\section{Impedance and coupling of a thickness-excited piezoelectric plate}

A piezoelectric plate with an electrode on each face is an electrical one-port. The charge on the electrodes drives acoustic waves along the thickness, and the strain of these waves contributes to the voltage. We solve this coupled problem for the impedance and then express the electromechanical coupling factor through the frequencies of a zero and a pole of that impedance.

\subsection{Premises and conventions}

The plate has mass density $\rho$, thickness $d$ and unit normal $\mathbf n$. The coordinate along the normal is $z=\mathbf n\cdot\mathbf x$, the faces lie at $z=\pm d/2$, and each face is covered by an electrode of area $A$. We adopt four premises.
\begin{itemize}
\item[(P1)] The problem is one-dimensional. The displacement $\mathbf u$ and the electric potential $\varphi$ vary with $z$ and not across the face, and there is no electric field outside the space between the electrodes.
\item[(P2)] The material is homogeneous, linear, lossless and insulating, and it contains no free charge. Its stiffness and permittivity tensors are positive definite.
\item[(P3)] The electric field is quasi-static, $\mathbf E=-\nabla\varphi$.
\item[(P4)] The electrodes are perfect conductors without mass or stiffness, and both faces are free of traction.
\end{itemize}
Fields are complex amplitudes with the time factor $\exp(\mathrm j\omega t)$, where $\omega=2\pi f>0$. The port voltage is $V=\varphi(-d/2)-\varphi(d/2)$, and the current $I$ flows from the external circuit into the electrode at $z=-d/2$. With these signs the impedance is $Z=V/I$, and a capacitor $C$ has $Z=1/(\mathrm j\omega C)$.

In SI units, with tensile stress counted positive and repeated Cartesian indices summed, the constitutive relations for the stress $T$ and the electric displacement $D$ are
\begin{equation}
T_{il}=c^E_{ilrs}S_{rs}-e_{ril}E_r ,\qquad
D_i=e_{irs}S_{rs}+\varepsilon^S_{ir}E_r .
\label{eq:const}
\end{equation}
Here $S_{rs}=\tfrac12(\partial_r u_s+\partial_s u_r)$ is the strain, $c^E$ the stiffness at constant electric field, $e$ the piezoelectric tensor and $\varepsilon^S$ the permittivity at constant strain. The stiffness is symmetric within each index pair and under exchange of the pairs, and the piezoelectric tensor is symmetric in its last two indices.

\subsection{Reduction to the thickness coordinate}

Let a prime denote $\mathrm d/\mathrm dz$. By (P1), $\partial_r$ acts as $n_r\,\mathrm d/\mathrm dz$, so that $S_{rs}=\tfrac12(n_r u_s'+n_s u_r')$. By (P3), $E_r=n_rE$ with $E=-\varphi'$. The divergences of stress and electric displacement become $\partial_lT_{il}=t_i'$ and $\partial_iD_i=D'$, where $t_i=T_{il}n_l$ is the traction on a plane parallel to the faces and $D=n_iD_i$ is the normal component of the electric displacement. Contracting Eq.~\eqref{eq:const} with $\mathbf n$ and using the index symmetries gives
\begin{equation}
\mathbf t=\Gamma^E\mathbf u'-\mathbf p\,E ,\qquad
D=\mathbf p\cdot\mathbf u'+\varepsilon E ,
\label{eq:reduced}
\end{equation}
with
\begin{equation}
\Gamma^E_{ir}=c^E_{ilrs}n_ln_s ,\qquad
p_i=e_{ril}n_rn_l ,\qquad
\varepsilon=\varepsilon^S_{ir}n_in_r .
\label{eq:projected}
\end{equation}
The orientation of the cut thus enters through a matrix $\Gamma^E$, a vector $\mathbf p$ and a scalar $\varepsilon>0$. The matrix is symmetric. It is also positive definite: for a real vector $\mathbf w\neq0$, the form $\mathbf w\cdot\Gamma^E\mathbf w$ equals the stiffness form evaluated on the nonzero strain $\tfrac12(n_rw_s+n_sw_r)$, and this is positive by (P2).

In the absence of free charge, Gauss's law reads $D'=0$, so $D$ is uniform through the plate. The field vanishes inside a perfect conductor, and the normal pointing out of the lower electrode into the plate is $+\mathbf n$. That electrode therefore carries the charge $AD$, and the current feeding it is
\begin{equation}
I=\mathrm j\omega AD .
\label{eq:current}
\end{equation}

Because $D$ is uniform and fixed by the current, we use it as the independent electrical variable. The second of Eqs.~\eqref{eq:reduced} gives
\begin{equation}
E=\frac{D-\mathbf p\cdot\mathbf u'}{\varepsilon},
\label{eq:field}
\end{equation}
and substitution into the first gives
\begin{equation}
\mathbf t=\Gamma^D\mathbf u'-\frac{\mathbf p}{\varepsilon}\,D ,\qquad
\Gamma^D=\Gamma^E+\frac{\mathbf p\,\mathbf p^{\mathsf T}}{\varepsilon}.
\label{eq:stiffened}
\end{equation}
The matrix $\Gamma^D$ is the stiffness at constant $D$. The added term is symmetric and positive semidefinite, so $\Gamma^D$ is symmetric and positive definite as well.

Newton's law is $-\rho\omega^2\mathbf u=\mathbf t'$. The uniform term in Eq.~\eqref{eq:stiffened} drops out on differentiation, but it remains in the condition $\mathbf t=0$ that (P4) imposes at the faces:
\begin{equation}
\Gamma^D\mathbf u''+\rho\omega^2\mathbf u=0 ,\qquad
\Gamma^D\mathbf u'\big|_{z=\pm d/2}=\frac{\mathbf p}{\varepsilon}\,D .
\label{eq:bvp}
\end{equation}
The electrical drive thus acts at the two faces, and the interior carries free waves governed by $\Gamma^D$.

\subsection{Displacement and impedance}

By the spectral theorem, $\Gamma^D$ has three orthonormal eigenvectors $\mathbf w_m$ with positive eigenvalues $c_m$, $m=1,2,3$. Sums over the mode index $m$ are written out explicitly. We expand $\mathbf u=\sum_m u_m(z)\,\mathbf w_m$ and define the modal piezoelectric constants $e_m=\mathbf p\cdot\mathbf w_m$. Projection of Eq.~\eqref{eq:bvp} on $\mathbf w_m$ separates it into three scalar problems,
\begin{equation}
u_m''+\beta_m^2u_m=0 ,\qquad
c_mu_m'(\pm d/2)=\frac{e_mD}{\varepsilon},
\label{eq:modal}
\end{equation}
in which the wave number, the velocity and the phase across half the thickness are
\begin{equation}
\beta_m=\frac{\omega}{v_m},\qquad
v_m=\sqrt{\frac{c_m}{\rho}},\qquad
X_m=\frac{\beta_md}{2}=\frac{\omega d}{2v_m}.
\label{eq:phase}
\end{equation}
We call a mode active if $e_m\neq0$.

The general solution is $u_m=a_m\sin\beta_mz+b_m\cos\beta_mz$. The two boundary conditions become
\begin{equation}
c_m\beta_m\left(a_m\cos X_m\mp b_m\sin X_m\right)=\frac{e_mD}{\varepsilon},
\end{equation}
and their half sum and half difference are
\begin{equation}
c_m\beta_ma_m\cos X_m=\frac{e_mD}{\varepsilon},\qquad
b_m\sin X_m=0 .
\label{eq:amplitudes}
\end{equation}
The voltage is the integral of Eq.~\eqref{eq:field} over the thickness:
\begin{equation}
V=\int_{-d/2}^{d/2}E\,\mathrm dz
=\frac{Dd}{\varepsilon}-\frac1\varepsilon\sum_m e_m\left[u_m(d/2)-u_m(-d/2)\right].
\label{eq:voltage}
\end{equation}

Equation~\eqref{eq:amplitudes} forces $b_m=0$ unless $\sin X_m=0$. At those frequencies the cosine is a free vibration of arbitrary amplitude, but it displaces both faces equally and adds nothing to Eq.~\eqref{eq:voltage}. Since $D$ does not enter the condition on $b_m$ either, this free cosine vibration is neither driven from the port nor seen at it, and we set $b_m=0$. For $\cos X_m\neq0$ the driven displacement is
\begin{equation}
u_m(z)=\frac{e_mD}{\varepsilon c_m\beta_m}\,\frac{\sin\beta_mz}{\cos X_m}.
\label{eq:displacement}
\end{equation}
With $\beta_m=2X_m/d$, the relative displacement of the faces is
\begin{equation}
u_m(d/2)-u_m(-d/2)=\frac{e_mDd}{\varepsilon c_m}\,\frac{\tan X_m}{X_m},
\end{equation}
and Eq.~\eqref{eq:voltage} becomes
\begin{equation}
V=\frac{Dd}{\varepsilon}\left[1-\sum_m k_m^2\,\frac{\tan X_m}{X_m}\right],\qquad
k_m^2=\frac{e_m^2}{\varepsilon c_m}.
\label{eq:voltage2}
\end{equation}
Division by the current \eqref{eq:current} removes $D$ and gives the impedance of a plate of any orientation under (P1)--(P4):
\begin{equation}
Z=\frac{F(\omega)}{\mathrm j\omega C_0},\qquad
F(\omega)=1-\sum_m k_m^2\,\frac{\tan X_m}{X_m},\qquad
C_0=\frac{\varepsilon A}{d}.
\label{eq:Zgeneral}
\end{equation}
Setting $\mathbf u=0$ in Eq.~\eqref{eq:voltage} shows that $C_0$ is the capacitance of the clamped plate.

The coupling factors $k_m^2$ obey a sum rule. Let $\mathbf y=(\Gamma^E)^{-1}\mathbf p$ and $K^2=\mathbf p\cdot\mathbf y/\varepsilon\ge0$. Equation~\eqref{eq:stiffened} gives $\Gamma^D\mathbf y=(1+K^2)\,\mathbf p$, so that $(\Gamma^D)^{-1}\mathbf p=\mathbf y/(1+K^2)$. Writing $(\Gamma^D)^{-1}$ in its eigenbasis then yields
\begin{equation}
\sum_m k_m^2=\frac{\mathbf p\cdot(\Gamma^D)^{-1}\mathbf p}{\varepsilon}
=\frac{K^2}{1+K^2}<1 .
\label{eq:sumrule}
\end{equation}

\subsection{A plate with one active mode}

We now add a fifth premise.
\begin{itemize}
\item[(P5)] The vector $\mathbf p$ is nonzero and is an eigenvector of $\Gamma^E$. We denote its length by $e$ and the eigenvalue by $c^E$.
\end{itemize}
By Eq.~\eqref{eq:stiffened}, $\mathbf p$ is then also an eigenvector of $\Gamma^D$, with the eigenvalue $c^D=c^E+e^2/\varepsilon$. We choose $\mathbf w_1=\mathbf p/e$. The other two eigenvectors are orthogonal to $\mathbf p$, so $e_2=e_3=0$, and one term of the sum in Eq.~\eqref{eq:Zgeneral} survives. Dropping the mode index, we obtain
\begin{equation}
\boxed{\;Z=\frac{1}{\mathrm j\omega C_0}\left[1-k_t^2\,\frac{\tan X}{X}\right],\qquad
X=\frac{\omega d}{2v^D},\;}
\label{eq:Z}
\end{equation}
where the stiffened velocity and the thickness coupling factor are
\begin{equation}
v^D=\sqrt{\frac{c^D}{\rho}},\qquad
k_t^2=\frac{e^2}{\varepsilon c^D}=\frac{K^2}{1+K^2},\qquad
K^2=\frac{e^2}{\varepsilon c^E}.
\label{eq:kt}
\end{equation}
In particular $0<k_t^2<1$.

As $\omega\to0$, $\tan X/X\to1$, and the plate becomes a capacitor of value
\begin{equation}
C_{\mathrm{lf}}=\frac{C_0}{1-k_t^2}=\frac Ad\left(\varepsilon+\frac{e^2}{c^E}\right).
\label{eq:Clf}
\end{equation}
The same limit gives $k_t^2$ a meaning in terms of energy. Write $S=u'$, and let $t$ be the traction along $\mathbf w_1$. For real static fields, Eq.~\eqref{eq:reduced} turns the work per unit volume into
\begin{equation}
t\,\mathrm dS+E\,\mathrm dD
=\mathrm d\!\left(\tfrac12c^ES^2+\tfrac12\varepsilon E^2\right).
\end{equation}
In static equilibrium the traction is uniform, and it vanishes at the faces, so $S=eE/c^E$ throughout. The elastic term is then $K^2$ times the dielectric term. Its share of the stored energy is $K^2/(1+K^2)=k_t^2$.

\subsection{Poles, zeros and the coupling formula}

The order of the poles and zeros of $Z$ follows from
\begin{equation}
\frac{\mathrm d}{\mathrm dX}\,\frac{\tan X}{X}
=\frac{2X-\sin2X}{2X^2\cos^2X}>0\qquad(X>0),
\label{eq:monotone}
\end{equation}
which holds between the poles of the tangent because $\sin2X<2X$. If at least one mode is active, the function $F$ in Eq.~\eqref{eq:Zgeneral} therefore decreases strictly between its poles. It starts from $F(0)=1/(1+K^2)>0$, by Eq.~\eqref{eq:sumrule}, and falls to $-\infty$ at the first pole. Between successive poles it falls from $+\infty$ to $-\infty$. Each pole of $F$ is thus preceded by a single zero. Since $Z=-\mathrm jF/(\omega C_0)$, the plate is inductive between each zero and the pole above it, and capacitive in the remaining intervals.

Under (P5) the poles of $F$ lie at $X=N\pi/2$ with $N=1,3,5,\dots$ There Eq.~\eqref{eq:amplitudes} requires $D=0$ and leaves the amplitude $a$ free, so the plate vibrates with a voltage across it and no current. These are the open-circuit, or parallel, resonances. The lowest has the frequency
\begin{equation}
f_p=\frac{v^D}{2d},
\label{eq:fp}
\end{equation}
at which the thickness equals half a wavelength. In terms of $f_p$ the phase is $X=(\pi/2)f/f_p$.

At a zero of $Z$ the plate vibrates with a current and no voltage. These are the short-circuit, or series, resonances. By Eq.~\eqref{eq:Z} the lowest one, at the frequency $f_s$, satisfies
\begin{equation}
k_t^2=X_s\cot X_s ,\qquad
X_s=\frac\pi2\,\frac{f_s}{f_p},\qquad 0<X_s<\frac\pi2 .
\label{eq:zero}
\end{equation}
The boundary conditions show where the shift from $f_p$ to $f_s$ arises. For $V=0$ and a displacement odd in $z$, Eq.~\eqref{eq:voltage} gives $D=2e\,u(d/2)/d$. The condition at the upper face in Eq.~\eqref{eq:modal} then changes from the open-circuit form $u'(d/2)=0$ to
\begin{equation}
u'(d/2)=\frac{2k_t^2}{d}\,u(d/2),
\end{equation}
and inserting $u\propto\sin\beta z$ returns Eq.~\eqref{eq:zero}. The wave velocity is $v^D$ under both terminations. The charge that flows through the short circuit lowers the frequency by altering the condition at the faces.

To bring the separation of the two frequencies into view, we use $\cot X_s=\tan(\pi/2-X_s)$ together with $\pi/2-X_s=(\pi/2)(f_p-f_s)/f_p$. Equation~\eqref{eq:zero} becomes the coupling formula
\begin{equation}
\boxed{\;k_t^2=\frac\pi2\,\frac{f_s}{f_p}\,
\tan\!\left(\frac\pi2\,\frac{f_p-f_s}{f_p}\right).\;}
\label{eq:coupling}
\end{equation}
It holds under (P1)--(P5) for every $k_t^2$ between 0 and 1, since no expansion in the coupling was made. Thickness, area and density do not appear in it. By Eq.~\eqref{eq:monotone}, $X_s\cot X_s$ decreases strictly from 1 to 0 as $f_s/f_p$ rises from 0 to 1, so the frequency ratio and the coupling factor determine each other uniquely.

The overtones follow in the same way. The pole of odd order $N$ lies at $f_{p,N}=Nf_p$, and the zero $f_{s,N}$ below it satisfies $k_t^2=X\cot X$. Because $\cot X=\tan(N\pi/2-X)$ for odd $N$,
\begin{equation}
k_t^2=\frac{N\pi}{2}\,\frac{f_{s,N}}{f_{p,N}}\,
\tan\!\left(\frac{N\pi}{2}\,\frac{f_{p,N}-f_{s,N}}{f_{p,N}}\right).
\label{eq:overtone}
\end{equation}

For the fundamental, let $\delta=(f_p-f_s)/f_p$ be the fractional separation. The Taylor series of the tangent in Eq.~\eqref{eq:coupling} gives
\begin{equation}
k_t^2=\frac\pi2(1-\delta)\tan\frac{\pi\delta}{2}
=\frac{\pi^2}{4}\,\delta\,(1-\delta)\left[1+\frac{\pi^2\delta^2}{12}+O(\delta^4)\right].
\label{eq:series}
\end{equation}
To first order in the coupling, $\delta=4k_t^2/\pi^2$. Since $\tan x>x$ for $0<x<\pi/2$, the expression $(\pi^2/4)\,\delta(1-\delta)$ is a lower bound on $k_t^2$.

\subsection{The motional branch}

The admittance $1/Z=\mathrm j\omega C_0/F$ has a simple pole at $\omega_s=2\pi f_s$. We represent this pole by an inductance $L_1$ in series with a capacitance $C_1$, chosen to have the same resonance frequency and the same residue. Differentiating the bracket of Eq.~\eqref{eq:Z} and using $\tan X_s=X_s/k_t^2$ gives
\begin{equation}
\omega\frac{\mathrm dF}{\mathrm d\omega}\bigg|_{\omega_s}
=-k_t^2\left(1+\tan^2X_s-\frac{\tan X_s}{X_s}\right)
=-\frac{X_s^2-k_t^2(1-k_t^2)}{k_t^2}.
\end{equation}
The singular part of the admittance is therefore
\begin{equation}
-\frac{\mathrm j\omega_s^2}{\omega-\omega_s}\,
\frac{k_t^2C_0}{X_s^2-k_t^2(1-k_t^2)}.
\end{equation}
The series branch has the admittance $\mathrm j\omega C_1/(1-\omega^2/\omega_s^2)$, whose singular part is $-\mathrm j\omega_s^2C_1/[2(\omega-\omega_s)]$. Equating the two gives
\begin{equation}
\frac{C_1}{C_0}=\frac{2k_t^2}{X_s^2-k_t^2(1-k_t^2)},\qquad
L_1=\frac{1}{\omega_s^2C_1}.
\label{eq:motional}
\end{equation}
Both elements are positive because $\mathrm dF/\mathrm d\omega<0$. As $k_t^2\to0$, $X_s\to\pi/2$, so to first order in the coupling $C_1/C_0=8k_t^2/\pi^2=2\delta$.

\subsection{The coupling formula with several active modes}

If (P5) is dropped, Eq.~\eqref{eq:Zgeneral} determines what the right-hand side of Eq.~\eqref{eq:coupling} represents. Let $f_p=v_1/(2d)$ be the lowest pole belonging to an active mode 1, and let $f_s$ be the zero immediately below it. With these frequencies the right-hand side equals $X_1\cot X_1$ evaluated at $f_s$; we call it the apparent coupling $k_{\mathrm{app}}^2$. Moving the other modes to one side of the condition $F=0$ gives $k_1^2\tan X_1/X_1=1-\eta$, and hence
\begin{equation}
k_{\mathrm{app}}^2=\frac{k_1^2}{1-\eta},\qquad
\eta=\sum_{m\neq1}k_m^2\,\frac{\tan X_m}{X_m}\bigg|_{f=f_s}.
\label{eq:apparent}
\end{equation}
Here $1-\eta>0$, because $0<X_1<\pi/2$. The coupling formula thus returns more than $k_1^2$ when $\eta$ is positive and less when $\eta$ is negative.

\subsection{Numerical illustration}

Consider a model of a $36^\circ$ Y-cut LiNbO$_3$ plate. The name of the cut means that the normal is turned from the second crystal axis toward the third, about the first, so that $\mathbf n=(0,\cos\theta,\sin\theta)$ with $\theta=36^\circ$. We assign assumed round values directly to the density and to the projected quantities of Eq.~\eqref{eq:projected}. All the results below belong to this model and are not data for LiNbO$_3$.

We assume $\rho=4600$~kg/m$^3$ and $\varepsilon=40\,\varepsilon_0$, with $\varepsilon_0$ the vacuum permittivity. The matrix $\Gamma^E$ is assumed to have the eigenvalue $c^E=190$~GPa along $\mathbf n$ and the eigenvalue $c_T=75$~GPa in both transverse directions. The vector $\mathbf p$ is assumed to lie along $\mathbf n$ and to have the length $e=4.5$~C/m$^2$. Premise (P5) is then satisfied, and the active mode is longitudinal. The thickness is $d=1~\mu$m, and the electrodes are squares of side $100~\mu$m.

Equation~\eqref{eq:kt} with $c^D=c^E+e^2/\varepsilon=247.2$~GPa gives
\begin{equation}
v^D=7.330~\mathrm{km/s},\qquad k_t^2=0.2313.
\end{equation}
The clamped capacitance is $C_0=3.54$~pF, and the low-frequency capacitance \eqref{eq:Clf} is $C_{\mathrm{lf}}=4.61$~pF. The root of Eq.~\eqref{eq:zero} is $X_s=1.4080$, so that with Eq.~\eqref{eq:fp}
\begin{equation}
f_s=3.2852~\mathrm{GHz},\qquad
f_p=3.6652~\mathrm{GHz},\qquad
\delta=0.1037.
\end{equation}
The plate is inductive over the $380$~MHz between these frequencies, and at their midpoint Eq.~\eqref{eq:Z} gives a reactance of $11.7~\Omega$. The motional branch \eqref{eq:motional} has $C_1=0.908$~pF and $L_1=2.58$~nH.

A sharp dip at $f_s$ and a sharp peak at $f_p$ bound the inductive interval in the plot of $|Z|$ against frequency, drawn from Eq.~\eqref{eq:Z} with $k_t^2=0.2313$ and $C_0=3.54$~pF. On either side the plate is capacitive, with $|Z|$ smaller than the clamped value $1/(\omega C_0)$ below $f_s$ and larger than it from $f_p$ to the end of the range shown. Since the model is lossless, the dip is a true zero and the peak a true pole, and only the resolution of the plot makes them look finite.

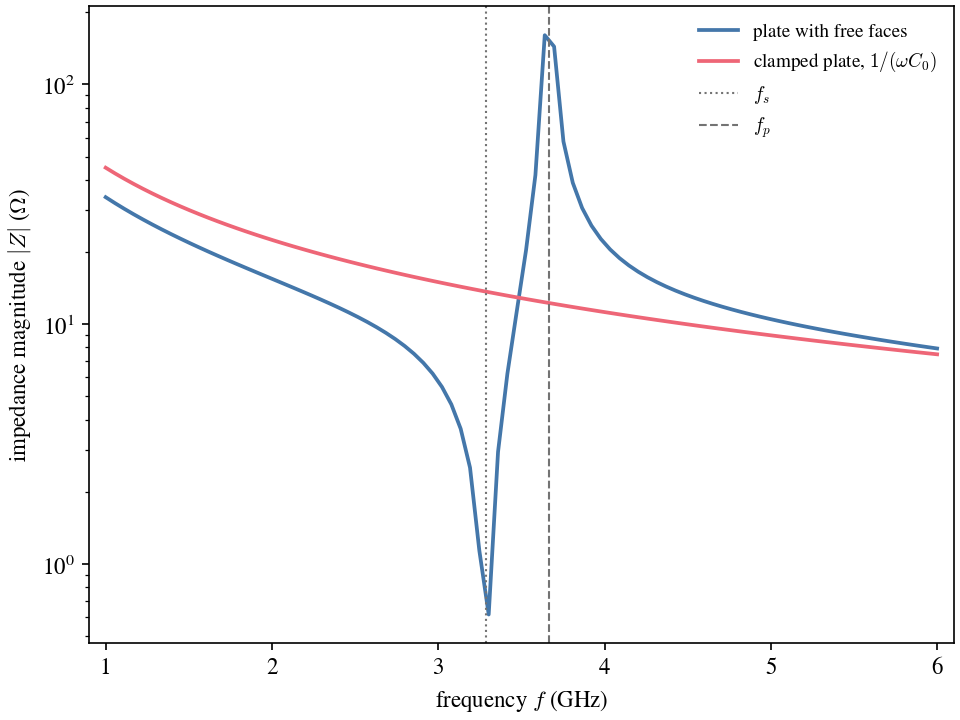

Inserting $f_s$ and $f_p$ into the coupling formula \eqref{eq:coupling} returns $k_t^2=0.2313$. The first-order expression $\pi^2\delta/4$ gives $0.2558$, which is $11$\% too high. The lower bound $(\pi^2/4)\,\delta(1-\delta)$ gives $0.2293$, which is $0.89$\% too low. The third-order pair lies at $f_{s,3}=10.880$~GHz and $f_{p,3}=10.996$~GHz, and Eq.~\eqref{eq:overtone} returns $k_t^2=0.231$ from it.

To evaluate Eq.~\eqref{eq:apparent} for the same plate, we give $\mathbf p$ an additional assumed component $e_T=0.5$~C/m$^2$ perpendicular to $\mathbf n$, so that (P5) no longer holds. In the plane spanned by $\mathbf n$ and this component, Eq.~\eqref{eq:stiffened} reads
\begin{equation}
\Gamma^D=\begin{pmatrix}
c^E+e^2/\varepsilon & e\,e_T/\varepsilon\\
e\,e_T/\varepsilon & c_T+e_T^2/\varepsilon
\end{pmatrix},
\end{equation}
and the mode polarized perpendicular to the plane remains inactive. The eigenvalues are $c_1=247.4$~GPa and $c_2=75.5$~GPa, and the coupling factors are $k_1^2=0.2327$ and $k_2^2=0.00416$. The lowest pole of mode 1 lies at $3.6669$~GHz, and the zero of Eq.~\eqref{eq:Zgeneral} immediately below it lies at $3.2848$~GHz. At that zero $X_2=2.55$, which is between $\pi/2$ and $\pi$, where the tangent is negative. Hence $\eta=-0.00110$, and the coupling formula returns $k_{\mathrm{app}}^2=0.2324$, which is $0.11$\% below the coupling factor $k_1^2$ of the mode.